\section*{How do I get field-plate parameters and their errors from the output charge of a GaN transistor?}

I am working on a lateral GaN transistor of width $W=100$~mm with three source-connected field plates between gate and drain, numbered 1 to 3 from the gate. They cover adjoining stretches of the two-dimensional electron gas (2DEG), of total length $L=6.5~\mu$m with uncertainty $\sigma_L=0.1~\mu$m. Plate 1 lies on the barrier and a first SiN layer. Plate 2 lies on these and on a further SiN layer of thickness $t_2=500$~nm. Under plate 3 there is one more layer, of thickness $t_3=800$~nm, and this one is SiO$_2$ instead of SiN. Each thickness has a relative uncertainty $u_t=2\,\%$.

The dimensions and the following off-state readings of output charge $y_j$ at drain voltage $U_j$ are made up for an exercise, with the charges rounded to two decimals.

\begin{center}
\begin{tabular}{l|cccccccccc}
$j$ & 1 & 2 & 3 & 4 & 5 & 6 & 7 & 8 & 9 & 10\\
\hline
$U_j$ (V) & 20 & 40 & 70 & 105 & 140 & 200 & 300 & 400 & 500 & 600\\
$y_j$ (nC) & 1.21 & 2.38 & 3.63 & 4.53 & 5.37 & 6.19 & 7.00 & 7.87 & 8.35 & 8.32
\end{tabular}
\end{center}

Each charge is uncertain by $\sigma=0.02$~nC. All uncertainties are independent standard deviations, and the voltages and the width count as free of error.

How do I find the sheet density, the three plate lengths and capacitances, the permittivities of the two added layers and the stored energy, with error bars? And what does the oxide do to that energy?

\section*{Answer}

The readings fix three knee voltages and three charges, and with them the stored energy. The length $L$ turns these into the density, lengths and capacitances, and the thicknesses then give the permittivities. Since the data are made up, all values below belong to the model device.

\subsection*{The forward model}

Source, gate and plates are at zero potential, the channel under the gate is off, and the drain is raised slowly to $V\ge 0$. The output charge $Q(V)$ is the charge that has entered the drain since $V=0$, and $q>0$ is the elementary charge. The results hold under these premises:
\begin{itemize}
\item The 2DEG is a conducting sheet of zero thickness, with the same density $n_s$ under all plates at $V=0$.
\item Polarisation and trap charges stay fixed, the dielectrics are linear, and there is no leakage or breakdown.
\item The field under each plate is vertical (no fringing), and the drain induces charge on the three plates and nowhere else.
\end{itemize}

Plate $i$ has length $L_i$ and capacitance $C_i$ per area to the 2DEG. The layers are in series, so
\begin{equation}\label{eq:series}
\frac{1}{C_k}=\frac{1}{C_{k-1}}+\frac{t_k}{\varepsilon_0\varepsilon_k},\qquad k=2,3,
\end{equation}
where $\varepsilon_2$ and $\varepsilon_3$ are the relative permittivities of the added nitride and oxide. Hence $C_1>C_2>C_3$.

While region $i$ holds electrons and is connected to the drain, it is at potential $V$. The fixed charges cancel between the biased and unbiased states, and Gauss's law gives its density $n_i$ through $q(n_s-n_i)=C_iV$. The region is empty at
\begin{equation}\label{eq:knee}
V_i=\frac{qn_s}{C_i}.
\end{equation}
Because $V_1<V_2<V_3$, the regions empty in order from the gate, and those still filled keep their connection to the drain. An empty region has no more charge to give, so
\begin{equation}\label{eq:Q}
Q(V)=W\sum_{i=1}^{3}L_iC_i\min(V,V_i).
\end{equation}
Define the capacitance of each region and the charge it gives up in total:
\begin{equation}
K_i=WL_iC_i,\qquad Q_i=K_iV_i=qn_sWL_i .
\end{equation}
The charge is a broken line with knees at the $V_i$. The output capacitance $C_{\mathrm{oss}}=dQ/dV$ is a staircase that drops by $K_i$ at $V_i$. The stored energy is the work done through the drain,
\begin{equation}\label{eq:E}
E(V)=\int_0^V v\,C_{\mathrm{oss}}(v)\,dv=\frac12\sum_i K_i\,[\min(V,V_i)]^2 .
\end{equation}
For $V\ge V_3$ both quantities saturate, at
\begin{equation}\label{eq:sat}
Q_\infty=qn_sWL,\qquad
E_\infty=\frac{qn_sW}{2}\sum_iL_iV_i=\frac12\sum_iQ_iV_i .
\end{equation}

\subsection*{What the curve determines}

Equation~\eqref{eq:Q} contains seven unknowns, namely $n_s$, the $L_i$ and the $C_i$, but depends on them through the six combinations $K_i$ and $V_i$. The substitution
\begin{equation}
n_s\to\lambda n_s,\qquad C_i\to\lambda C_i,\qquad L_i\to L_i/\lambda
\end{equation}
leaves all six unchanged for any $\lambda>0$. No number of charge readings can therefore fix $n_s$; the known sum $L=\sum_iL_i$ is what fixes $\lambda$. The energy is unchanged by the substitution and needs no geometrical input.

Number the four straight branches $k=1,\dots,4$ from low to high voltage and write them as $\ell_k(V)=B_k+S_kV$. By \eqref{eq:Q}, $S_k=\sum_{i\ge k}K_i$ and $B_k=\sum_{i<k}Q_i$. In particular $B_1=0$, $S_4=0$ and $B_4=Q_\infty$. Differences between neighbouring branches invert these relations:
\begin{equation}\label{eq:inv}
K_i=S_i-S_{i+1},\qquad Q_i=B_{i+1}-B_i,\qquad V_i=\frac{Q_i}{K_i}.
\end{equation}
Put $\Delta_k=V_k-V_{k-1}$ with $V_0=0$, and $f_i=Q_i/Q_\infty$. Equations \eqref{eq:series}, \eqref{eq:knee} and \eqref{eq:sat} then give
\begin{equation}\label{eq:par}
n_s=\frac{Q_\infty}{qWL},\qquad L_i=f_iL,\qquad
C_i=\frac{Q_\infty}{WLV_i},\qquad
\varepsilon_k=\frac{Q_\infty t_k}{\varepsilon_0WL\Delta_k}.
\end{equation}
In the ratio of the two permittivities the charge and the area cancel:
\begin{equation}\label{eq:r}
r=\frac{\varepsilon_3}{\varepsilon_2}=\frac{t_3}{t_2}\,\frac{\Delta_2}{\Delta_3}.
\end{equation}

\subsection*{Fitting your readings}

The chord slopes between successive points, starting from the origin, are 60.5, 58.5, 41.7, 25.7, 24.0, 13.7, 8.1, 8.7, 4.8 and $-0.3$~pF. I take the third, sixth and ninth chords to straddle the knees, and check this afterwards. Readings 1--2 then lie on branch 1, readings 3--5 on branch 2, readings 6--8 on branch 3, and readings 9--10 on branch 4.

Least squares for a line through the origin and for a constant gives
\begin{equation}
S_1=\frac{U_1y_1+U_2y_2}{U_1^2+U_2^2},\qquad Q_\infty=\frac{y_9+y_{10}}{2}.
\end{equation}
Branches 2 and 3 each have three readings $y_-,y_0,y_+$ at the equally spaced voltages $\bar U_k-h_k$, $\bar U_k$, $\bar U_k+h_k$. Their least-squares lines are
\begin{equation}\label{eq:fit}
\ell_k(V)=M_k+S_k(V-\bar U_k),\qquad
M_k=\frac{y_-+y_0+y_+}{3},\qquad S_k=\frac{y_+-y_-}{2h_k}.
\end{equation}
The slopes are $S_1=59.70$~pF, $S_2=24.86$~pF and $S_3=8.40$~pF. The intercepts are $B_2=1.900$~nC, $B_3=4.500$~nC and $Q_\infty=8.335$~nC.

Equation~\eqref{eq:inv} puts the knees at 54.5, 158.0 and 456.5~V. They fall between readings 2 and 3, 5 and 6, and 8 and 9, as the assignment requires. The sum of squared residuals divided by $\sigma^2$ is $\chi^2=4.9$, for ten readings and six parameters, that is, four degrees of freedom.

The output charge $Q$ is plotted against the drain voltage, with the ten readings as points and the broken line \eqref{eq:Q} drawn for the fitted $K_i$ and $V_i$. At each marked knee one region of the 2DEG has emptied and the slope drops by $K_i$. Beyond $V_3=456.5$~V all three regions are empty, and the line stays at $Q_\infty=8.335$~nC.

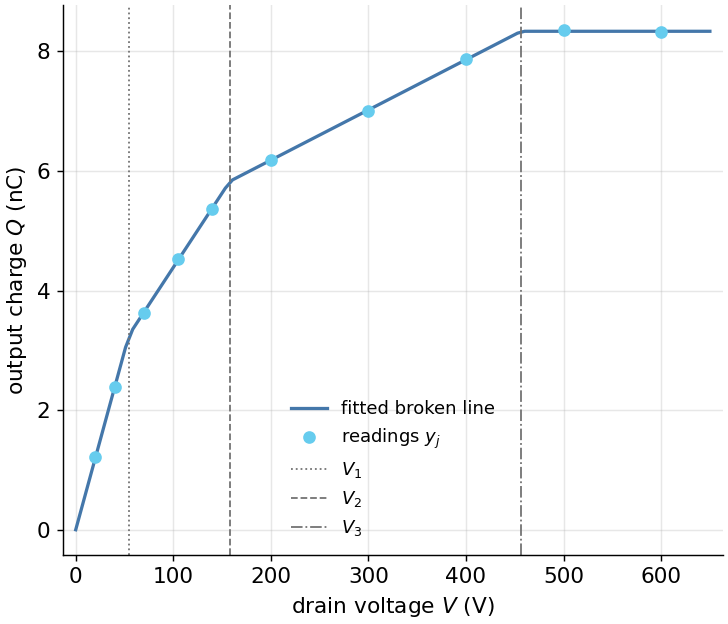

\subsection*{How the errors carry through}

I work to first order in the errors, with the assignment of readings to branches held fixed.

\paragraph{The lines.} Different branches use different readings, so their errors are independent. In \eqref{eq:fit} the weight vectors $(1,1,1)$ and $(-1,0,1)$ are orthogonal, so $M_k$ and $S_k$ are uncorrelated, with variances $\sigma^2/3$ and $\sigma^2/(2h_k^2)$. Likewise $S_1$ has variance $\sigma^2/(U_1^2+U_2^2)$ and $Q_\infty$ has variance $\sigma^2/2$. The errors of one line at two voltages $v$ and $v'$ thus have covariance $\sigma^2g_k(v,v')$, with
\begin{equation}\label{eq:g}
g_1=\frac{vv'}{U_1^2+U_2^2},\qquad
g_k=\frac13+\frac{(v-\bar U_k)(v'-\bar U_k)}{2h_k^2}\quad(k=2,3),\qquad
g_4=\frac12 .
\end{equation}

\paragraph{The knees.} A knee satisfies $\ell_i(V_i)=\ell_{i+1}(V_i)$. Varying this condition and using $S_i-S_{i+1}=K_i$ gives
\begin{equation}\label{eq:dV}
\delta V_i=\frac{\delta\ell_{i+1}(V_i)-\delta\ell_i(V_i)}{K_i}.
\end{equation}
Neighbouring knees share one line, which enters them with opposite signs. Therefore
\begin{equation}\label{eq:cov}
\begin{aligned}
\operatorname{var}V_i&=\frac{\sigma^2}{K_i^2}\,\bigl[g_i(V_i,V_i)+g_{i+1}(V_i,V_i)\bigr],\\
\operatorname{cov}(V_i,V_{i+1})&=-\frac{\sigma^2}{K_iK_{i+1}}\,g_{i+1}(V_i,V_{i+1}),
\end{aligned}
\end{equation}
while $V_1$ and $V_3$ are uncorrelated. The two covariances are 0.53 and 2.3~V$^2$. The square brackets equal 2.86, 2.82 and 2.06 for $i=1,2,3$. The outermost knee has the smallest bracket and yet the largest error in volts, because its capacitance step $K_3$ is the smallest.

\paragraph{The lengths.} From $\delta Q_i=\delta\ell_{i+1}(0)-\delta\ell_i(0)$ and $\delta f_i=(\delta Q_i-f_i\,\delta Q_\infty)/Q_\infty$ follows
\begin{equation}
\operatorname{var}f_i=\frac{\sigma^2}{Q_\infty^2}\Bigl[g_i(0,0)+g_{i+1}(0,0)+\tfrac12f_i^2-f_i\,\delta_{i3}\Bigr].
\end{equation}
The term with the Kronecker symbol $\delta_{i3}$ arises because $Q_3=Q_\infty-B_3$ itself contains $Q_\infty$. Including the error of the total length, $\operatorname{var}L_i=L^2\operatorname{var}f_i+f_i^2\sigma_L^2$.

\paragraph{Density, capacitances and permittivities.} By \eqref{eq:par}, $C_i$ and $\varepsilon_k$ are proportional to $Q_\infty/(LX)$, with $X=V_i$ or $X=\Delta_k$. The squared relative error of this factor is
\begin{equation}\label{eq:rel}
\frac{\sigma^2}{2Q_\infty^2}+\frac{\sigma_L^2}{L^2}
+\frac{\operatorname{var}X}{X^2}-\frac{2\operatorname{cov}(Q_\infty,X)}{Q_\infty X},
\end{equation}
and for a permittivity $u_t^2$ is added. The first two terms are the squared relative error of $n_s$. By \eqref{eq:dV}, the covariance in \eqref{eq:rel} is $\sigma^2/(2K_3)$ for $X=V_3$ and $X=\Delta_3$, and zero in the other cases. The variance of a knee spacing is $\operatorname{var}\Delta_k=\operatorname{var}V_k+\operatorname{var}V_{k-1}-2\operatorname{cov}(V_{k-1},V_k)$.

For the ratio \eqref{eq:r}, logarithmic differentiation gives
\begin{equation}
\frac{\operatorname{var}r}{r^2}=\sum_{i,j=1}^{3}w_iw_j\operatorname{cov}(V_i,V_j)+2u_t^2,\qquad
w=\Bigl(-\frac1{\Delta_2},\ \frac1{\Delta_2}+\frac1{\Delta_3},\ -\frac1{\Delta_3}\Bigr).
\end{equation}

\paragraph{The energy.} The $Q_i$ and $V_i$ in \eqref{eq:sat} are correlated. To separate independent contributions, integrate \eqref{eq:E} by parts:
\begin{equation}
E_\infty=\int_0^{V_3}\bigl[Q_\infty-Q(v)\bigr]\,dv .
\end{equation}
The integrand is continuous at $V_1$ and $V_2$ and vanishes at $V_3$, so shifts of the knees contribute nothing to first order. Each $\delta\ell_k$ is linear in $v$, and its integral is $\Delta_k$ times its value at the midpoint $m_k=(V_{k-1}+V_k)/2$. Thus
\begin{equation}\label{eq:varE}
\begin{aligned}
\delta E_\infty&=V_3\,\delta Q_\infty-\sum_{k=1}^{3}\Delta_k\,\delta\ell_k(m_k),\\
\operatorname{var}E_\infty&=\sigma^2\Bigl[\tfrac12V_3^2+\sum_{k=1}^{3}\Delta_k^2\,g_k(m_k,m_k)\Bigr].
\end{aligned}
\end{equation}

\subsection*{The inferred parameters}

\begin{center}
\begin{tabular}{c|ccccc}
Plate & $K_i$ (pF) & $Q_i$ (nC) & $V_i$ (V) & $L_i$ ($\mu$m) & $C_i$ (nF/cm$^2$)\\
\hline
1 & 34.8 & 1.90 & $54.5\pm1.0$ & $1.48\pm0.04$ & $23.5\pm0.6$\\
2 & 16.5 & 2.60 & $158.0\pm2.0$ & $2.03\pm0.06$ & $8.12\pm0.16$\\
3 & 8.4 & 3.83 & $456.5\pm3.4$ & $2.99\pm0.06$ & $2.81\pm0.05$
\end{tabular}
\end{center}

The sheet density is $n_s=8.00 \times 10^{12}~\mathrm{cm^{-2}}$, with a relative error of 1.5\,\% that comes mostly from $L$. The model's nitride has $\varepsilon_2=7.00\pm0.22$ and its oxide has $\varepsilon_3=3.88\pm0.11$. Their ratio, $r=0.554\pm0.021$, lies more than ten standard deviations below one, so the data distinguish the outer layer from more of the same nitride.

The saturated energy is
\begin{equation}
E_\infty=(1133\pm7)~\mathrm{nJ}.
\end{equation}
The outermost region supplies 46\,\% of the saturated charge but 77\,\% of this energy. The first term in \eqref{eq:varE} makes up 75\,\% of the variance, so the two readings on the flat branch contribute more to the energy error than the other eight together.

A common calibration factor on all charges would multiply every $B_k$ and $S_k$ by that factor. It would cancel from $V_i$, $L_i$ and $r$, and would multiply $n_s$, $C_i$, $\varepsilon_k$ and $E_\infty$.

\subsection*{What the oxide does}

Take the fitted values and replace the oxide by nitride of the same thickness, keeping $n_s$ and all lengths fixed; primes mark this device. Every $Q_i=qn_sWL_i$ stays the same, and so does $Q_\infty$. By \eqref{eq:series} and \eqref{eq:knee} the last knee spacing is multiplied by $r$, so that
\begin{equation}
V_3'=V_2+r\Delta_3=324~\mathrm{V},\qquad
E_\infty-E_\infty'=\tfrac12Q_3(1-r)\Delta_3=255~\mathrm{nJ}.
\end{equation}
The oxide thus raises the saturated energy by 29\,\% at unchanged saturated charge.

Below saturation the sign of the difference depends on the voltage. For $V\le V_3'$ the outer region stores $Q_3V^2/(2V_3)$ with oxide and the larger amount $Q_3V^2/(2V_3')$ with nitride. Between $V_3'$ and $V_3$ the nitride value stays at $Q_3V_3'/2$ while the oxide value keeps growing, and the two are equal at
\begin{equation}
V_\times=\sqrt{V_3V_3'}=384~\mathrm{V}.
\end{equation}
The model transistor with oxide under its outermost plate stores less energy than the all-nitride one for $0<V<V_\times$, and more for $V>V_\times$.